APPENDIX: INFERRING THICKNESS SENSITIVITY FROM EARLY OXIDE FAILURES

1. Model and conventions

A SiO2 film on SiC has nominal thickness d0. Chip i has thickness d0 + x_i, uniform over the chip. The deviations x_i are independent draws from a Gaussian of mean zero and standard deviation s. All chips have the same oxide area and are held at the same temperature and the same oxide voltage V. Logarithms are natural.

A chip of deviation x fails by time t with the Weibull probability

  P(t|x) = 1 − exp[−(t/η(x))^b],  ln η(x) = ln η0 + c x.

Here b is the Weibull slope, η0 the scale life of a nominal chip and c the thickness sensitivity. With H0(t) = (t/η0)^b and x = s z, where z is a standard Gaussian variable, the cumulative hazard of a chip is

  h = H0 exp(−σz),  σ = b c s.

The failure fraction of a lot with mixed thicknesses is F = ⟨1 − exp(−h)⟩, the average being over z. For h ≥ 0, integrating 1 − u ≤ exp(−u) ≤ 1 from u = 0 to h gives

  h − h²/2 ≤ 1 − exp(−h) ≤ h.

Completing the square in the Gaussian integral gives ⟨exp(−kσz)⟩ = exp(k²σ²/2). Taking k = 1 and k = 2,

  F = H0 exp(σ²/2) (1 − δ),  0 ≤ δ ≤ (1/2) H0 exp(3σ²/2).

Thus, when H0 exp(3σ²/2) ≪ 1,

  F ≈ H0 exp(b²c²s²/2).  (A)

2. Problem

The following readings were made for this exercise and are rounded.

  Nominal thickness d0: 45 nm
  Standard deviation s: 0.30 nm, standard error 0.01 nm
  Oxide voltage V: 40 V

  Lot       Chips     Time (s)    Failed by then
  Mixed     40000     5 × 10⁵     212
  Nominal   4000     10⁶     270
  Nominal   4000     2 × 10⁶     3190

The nominal lot consists of chips with x = 0. Its two counts are cumulative and belong to the same chips. The two lots are independent, and failed chips are not replaced.

Find b, η0 and c with their standard errors. Then find the field-acceleration coefficient γ under the law ln η = constant − γV/d, where d is the oxide thickness.

3. Solution

Call the three times ta, t1 and t2, in the order of the table. The failed fractions of the nominal lot are p1 = 0.06750 and p2 = 0.7975. Since x = 0 there, the Weibull law inverts without a low-percentile approximation:

  H1 = −ln(1 − p1) = 0.06989,  H2 = −ln(1 − p2) = 1.597.

Write y1 = ln H1, y2 = ln H2 and Λ = ln(t2/t1). From ln H0 = b ln(t/η0),

  b = (y2 − y1)/Λ = 4.51,
  η0 = t2 exp(−y2/b) = 1.803 × 10⁶ s.

The same line, continued to ta, gives the hazard of a nominal chip at the time of the mixed-lot reading:

  ln H0(ta) = y1 − r(y2 − y1),  r = ln(t1/ta)/Λ,

so H0(ta) = 0.00306. The mixed lot has F = 0.00530. The enhancement is F/H0(ta) = 1.73, and its logarithm is

  L = ln F − (1 + r)y1 + r y2 = 0.550.

By (A), L = σ²/2. This fixes the magnitude of c. Its sign follows from the field law: for γ > 0 a thicker oxide at fixed V has a lower field and a longer life, so c > 0. Hence

  c = √(2L)/(b s) = 0.77 per nm.

Differentiating −γV/(d0 + x) at x = 0 gives c = γV/d0², so

  γ = c d0²/V = 39.2 nm/V.

Check of the approximation. The inferred σ = 1.05 gives the bound (1/2)H0 exp(3σ²/2) = 0.80 % on δ. Solving the full average F = ⟨1 − exp(−H0 exp(−σz))⟩ numerically for σ between 1/2 and 2, with H0(ta) held fixed, gives σ = 1.056 and c = 0.780 per nm. The shift in c is less than a tenth of the standard error derived next.

4. How the data errors carry through

Errors are propagated to first order. For one nominal chip, let I1 and I2 be 1 if it has failed by t1 and t2, and 0 otherwise. A chip failed by t1 has also failed by t2, so I1I2 = I1 and

  cov(I1, I2) = p1 − p1p2 = p1(1 − p2).

For N independent chips this covariance is divided by N. Since dH = dp/(1 − p) and dy = dH/H,

  var(y1) = p1/[N(1 − p1)H1²],
  var(y2) = p2/[N(1 − p2)H2²],
  cov(y1, y2) = p1/[N(1 − p1)H1H2].

For the M chips of the mixed lot, var(ln F) = (1 − F)/(M F). Observed fractions are inserted in these formulas.

Slope. From b = (y2 − y1)/Λ,

  var(b) = [var(y1) + var(y2) − 2 cov(y1, y2)]/Λ².

Scale life. With q = y2/(y2 − y1),

  d ln η0 = −[q dy1 + (1 − q) dy2]/b.

Sensitivity. Since ln c = (1/2)ln(2L) − ln b − ln s,

  d ln c = d(ln F)/(2L) + g1 dy1 + g2 dy2 − ds/s,
  g1 = −(1 + r)/(2L) + 1/(y2 − y1),
  g2 = r/(2L) − 1/(y2 − y1).

The error of s is taken as independent of the counts. Therefore

  var(ln c) = var(ln F)/(4L²) + g1² var(y1) + g2² var(y2) + 2g1g2 cov(y1, y2) + var(s)/s².

The coefficients are g1 = −1.50 and g2 = 0.590. The relative standard errors contributed to c are 9.0 % from the nominal lot, 6.2 % from the mixed lot and 3.3 % from s; they add in quadrature. The nominal lot contributes most. The factor 1/(2L) shows that, at fixed count errors, their contribution through L grows as the enhancement approaches 1.

Taking d0 and V as free of error, γ has the same relative error as c. The results, with one standard error, are

  b = 4.51 ± 0.09
  η0 = 1.803 × 10⁶ s, standard error 8000 s
  c = (0.77 ± 0.09) per nm
  γ = (39.2 ± 4.5) nm/V.

5. Consequence for the early-failure time

Equation (A) can be written F ≈ (t/η_early)^b with

  η_early = η0 exp(−b c²s²/2) = η0 exp(−L/b).

At the same low failure fraction, the time for the mixed lot is therefore the time for the nominal lot multiplied by

  ρ = exp(−L/b) = 0.885.

This factor needs no value of s, because L and b come from the counts and times alone. With k = L/(y2 − y1), its error follows from

  d ln ρ = −[d(ln F) − (1 + r − k)dy1 + (r − k)dy2]/b,

which gives a standard error of 0.025 for ρ. The result refers to the stress voltage and temperature of the readings. For t < ta the bound on δ decreases in proportion to H0(t), so (A) carries ρ to smaller failure fractions under the same Weibull and Gaussian premises.

The plot below shows the failure fractions of both lots against time, with b = 4.51, η0 = 1.803 × 10⁶ s and σ = 1.05 held fixed, together with the three readings. At early times (A) and the full average nearly coincide and run parallel to the nominal curve, shifted to shorter times by the factor ρ. At later times (A) rises above the full average and no longer describes the mixed lot.

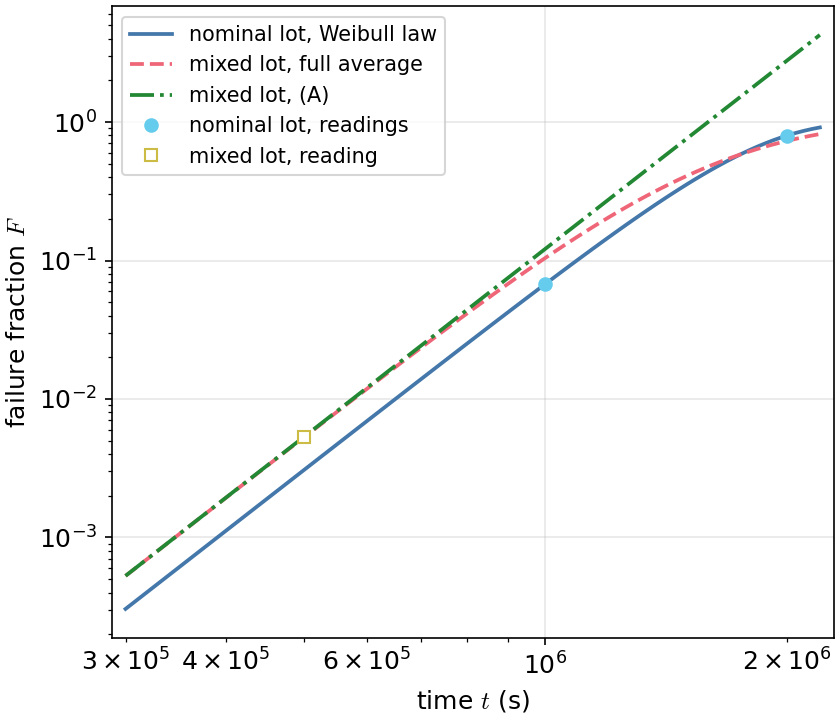

